\section*{Does a filled neighbour change the rate? Notes on the isolated dangling bonds}

Phosphine splits into PH$_2$ and H on two adjacent sites on the same side of a dimer row. I treat that side as an infinite line of sites, each with one dangling bond, and give the other side of the row no influence. The line starts empty, fragments neither move nor desorb, and a molecule needs two adjacent empty sites. Coverage $\theta$ is the fraction of sites holding either fragment. With a rate $r$ for every empty pair, the known result is
\begin{equation}
\theta_0(t)=1-\exp\!\left[-2\left(1-e^{-rt}\right)\right],\qquad 1-\theta_0(\infty)=e^{-2}=0.135.
\end{equation}
The assumption I want to examine is that $r$ is the same whatever sits beside the pair. A PH$_2$ or H next door could raise or lower the barrier to splitting.

\section*{Where the assumption enters}

Let $P_n$ be the probability that $n$ given consecutive sites are all empty, and let $\tau=rt$. Such a run is lost in two ways. A molecule can land on one of the $n-1$ pairs inside it, or on one of the two pairs that straddle its ends. A straddling pair needs one more empty site, so
\begin{equation}
-\frac{dP_n}{d\tau}=(n-1)P_n+2P_{n+1}.
\end{equation}
Here the assumption is used: each pair contributes with the same weight, and no site beyond the pair has to be inspected. With $P_n(0)=1$ the solution is
\begin{equation}
P_n=e^{-(n-1)\tau}\,e^{-2s},\qquad s=1-e^{-\tau}.
\end{equation}
The case $n=1$ gives $1-\theta_0=e^{-2s}$. Since $P_2\to0$, every site still empty at the end has two filled neighbours.

\section*{Dropping it}

I now let the two sites just outside an empty pair act on its rate. An outer site adds $\varepsilon_P$ if it holds PH$_2$, $\varepsilon_H$ if it holds H, and nothing if it is empty:
\begin{equation}
\text{rate}=r\,(1+\varepsilon_{\rm left}+\varepsilon_{\rm right}).
\end{equation}
The two orientations of an arriving molecule are equally likely, whatever the surroundings. I take all these rates to be positive.

The fragment type looks like a complication, but at first order it drops out. The correction terms already carry a factor $\varepsilon$, so their probabilities may be taken from the unperturbed process. There the orientations are fair coin tosses with no effect on where later molecules land. The probability that a run is empty and its left outer site holds PH$_2$ is therefore $\tfrac12(P_n-P_{n+1})$, and the same holds for H. What survives is the mean
\begin{equation}
\bar\varepsilon=\tfrac12(\varepsilon_P+\varepsilon_H).
\end{equation}

Now I count again for $n\ge2$. The pairs inside the run see two outer sites between them, one at each end, which adds $2\bar\varepsilon(P_n-P_{n+1})$. Each straddling pair has one neighbour inside the run, which is empty, and one beyond it. Together these add $2\bar\varepsilon(P_{n+1}-P_{n+2})$. The sum telescopes:
\begin{equation}
-\frac{dP_n}{d\tau}=(n-1)P_n+2P_{n+1}+2\bar\varepsilon\,(P_n-P_{n+2})+O(\varepsilon^2),\qquad n\ge2.
\end{equation}
A single site belongs to two pairs, each with two outer sites, so it needs its own equation:
\begin{equation}
-\frac{dP_1}{d\tau}=2P_2+4\bar\varepsilon\,(P_2-P_3)+O(\varepsilon^2).
\end{equation}
If $\varepsilon_P=\varepsilon_H$, there is no type to average over and both equations hold without the remainder.

I try $P_n=e^{-(n-1)\tau}\varphi(\tau)$ for $n\ge2$. The terms in $n$ cancel, leaving
\begin{equation}
-\frac{\varphi'}{\varphi}=2e^{-\tau}+2\bar\varepsilon\left(1-e^{-2\tau}\right),
\end{equation}
and with $\varphi(0)=1$, written in terms of $s$,
\begin{equation}
\varphi=e^{-2s}(1-s)^{2\bar\varepsilon}\,e^{\bar\varepsilon(2s-s^2)}.
\end{equation}
Since $ds=e^{-\tau}d\tau$, $P_2=e^{-\tau}\varphi$ and $P_3=e^{-2\tau}\varphi$, the single-site equation integrates to
\begin{equation}
\theta=2\int_0^{s}e^{-2x}(1-x)^{2\bar\varepsilon}e^{\bar\varepsilon(2x-x^2)}(1+2\bar\varepsilon x)\,dx .
\end{equation}
Expanding the integrand to first order gives
\begin{equation}
\theta=\theta_0+\bar\varepsilon\,C(s),\qquad C(s)=2\int_0^s e^{-2x}\left[2\ln(1-x)+4x-x^2\right]dx .
\end{equation}

For the final state I set $s=1$. Expanding $e^{2u}$ with $u=1-x$ and integrating term by term gives
\begin{equation}
\int_0^1e^{-2x}\ln(1-x)\,dx=-\frac{e^{-2}}{2}\,\Sigma,\qquad \Sigma=\sum_{m=1}^{\infty}\frac{2^m}{m\,m!}.
\end{equation}
The other two integrals are elementary, and
\begin{equation}
C(1)=\frac32-e^{-2}\left(\frac72+2\Sigma\right)=0.0292.
\end{equation}
The fraction of isolated empty sites becomes
\begin{equation}
f=e^{-2}-C(1)\,\bar\varepsilon+O(\varepsilon^2).
\end{equation}
Neighbours that hinder splitting ($\bar\varepsilon<0$) leave more isolated dangling bonds, and neighbours that help it leave fewer.

\section*{Why the coefficient is small}

The bracket in $C(s)$ has two parts. The term $2x$ is the direct effect: for $\bar\varepsilon>0$, a pair beside filled sites reacts faster. The remainder, $2\ln(1-x)+2x-x^2$, is negative and describes depletion: pairs that react faster are sooner used up. Integrated to the end, the direct part contributes $1-3e^{-2}=0.594$ to $C(1)$ and depletion contributes $-0.565$. The final coefficient is what is left of two larger terms of opposite sign.

During filling they are not balanced. The derivative of the full bracket is $(2-6x+2x^2)/(1-x)$, which changes sign once on $0<x<1$. The bracket thus rises from zero, turns over and falls to $-\infty$, crossing zero once, at $s_*=0.674$. In time this is $rt_*=1.12$. There $C$ has its maximum, $C(s_*)=0.195$, which is 6.67 times the final value. The coverage halfway through the process is more sensitive to neighbours than the number of sites stranded at the end.

The direct effect rises first and depletion follows later, as the two contributions to $C$ show when plotted against $rt$, with the sign of depletion reversed. The vertical gap between the curves is $C$ itself: it is widest at $rt_*$ and then narrows towards the final value 0.0292.

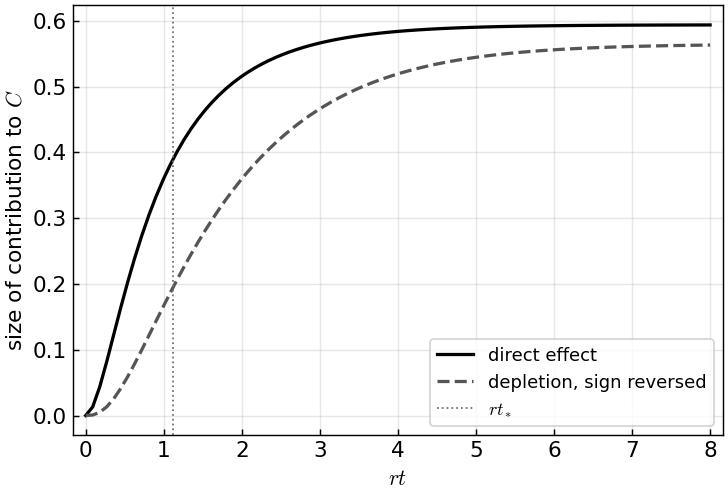

\section*{Size for phosphine fragments}

I have to choose the interaction, so the numbers below belong to the model. At $T=300$ K I assume that an adjacent PH$_2$ raises the splitting barrier by $w_P=6$ meV and an adjacent H raises it by $w_H=2$ meV, with unchanged prefactors. For one filled neighbour of type $a$,
\begin{equation}
\varepsilon_a=e^{-w_a/k_BT}-1,
\end{equation}
which gives $\varepsilon_P=-0.207$, $\varepsilon_H=-0.0744$ and $\bar\varepsilon=-0.141$. With two filled neighbours, adding the barriers would multiply the factors $1+\varepsilon_a$. That differs from my additive rule by the product of the two $\varepsilon$, which is second order.

\begin{center}
\begin{tabular}{cccc}
$rt$ & $\theta_0$ & $C$ & $\bar\varepsilon\,C$\\
\hline
1 & 0.718 & 0.193 & $-0.0272$\\
2 & 0.823 & 0.156 & $-0.0220$\\
4 & 0.860 & 0.0646 & $-0.00909$\\
$\infty$ & 0.865 & 0.0292 & $-0.00411$
\end{tabular}
\end{center}

The isolated fraction moves from 0.1353 to
\begin{equation}
f\simeq e^{-2}-C(1)\,\bar\varepsilon=0.1394,
\end{equation}
a relative increase of 3.0 percent. Per thousand sites, that is 4.1 additional isolated dangling bonds.

\section*{Checking the first order}

I can test this without the expansion. Take an empty gap of $n$ sites whose bounding fragments are $a$ and $b$, and let $E_n^{ab}$ be the mean number of its sites that stay empty for good. The first molecule to land splits the gap into two independent gaps. A bar over an index means the average over PH$_2$ and H at that end. For $n\ge2$,
\begin{equation}
(n-1+\varepsilon_a+\varepsilon_b)E_n^{ab}=\sum_{k=0}^{n-2}\left(E_k^{a\bar c}+E_k^{\bar c b}\right)+\varepsilon_aE_{n-2}^{\bar c b}+\varepsilon_bE_{n-2}^{a\bar c},
\end{equation}
with $E_0^{ab}=0$ and $E_1^{ab}=1$. The last two terms are the extra rates of the pairs touching the ends. In a long gap, each added site contributes $f$ to the mean, so I read $f$ from the increment between $n=15$ and $n=16$, with PH$_2$ at both ends. The previous increment agrees with it to within one part in ten thousand.

The recursion keeps the two fragment types distinct and all orders in $\varepsilon$. It gives $f=0.1398$, against 0.1394 from the first-order formula. The difference is 8.2 percent of the shift itself. For the assumed barriers, the correction to $e^{-2}$ therefore has the sign and size that the mean interaction $\bar\varepsilon$ predicts.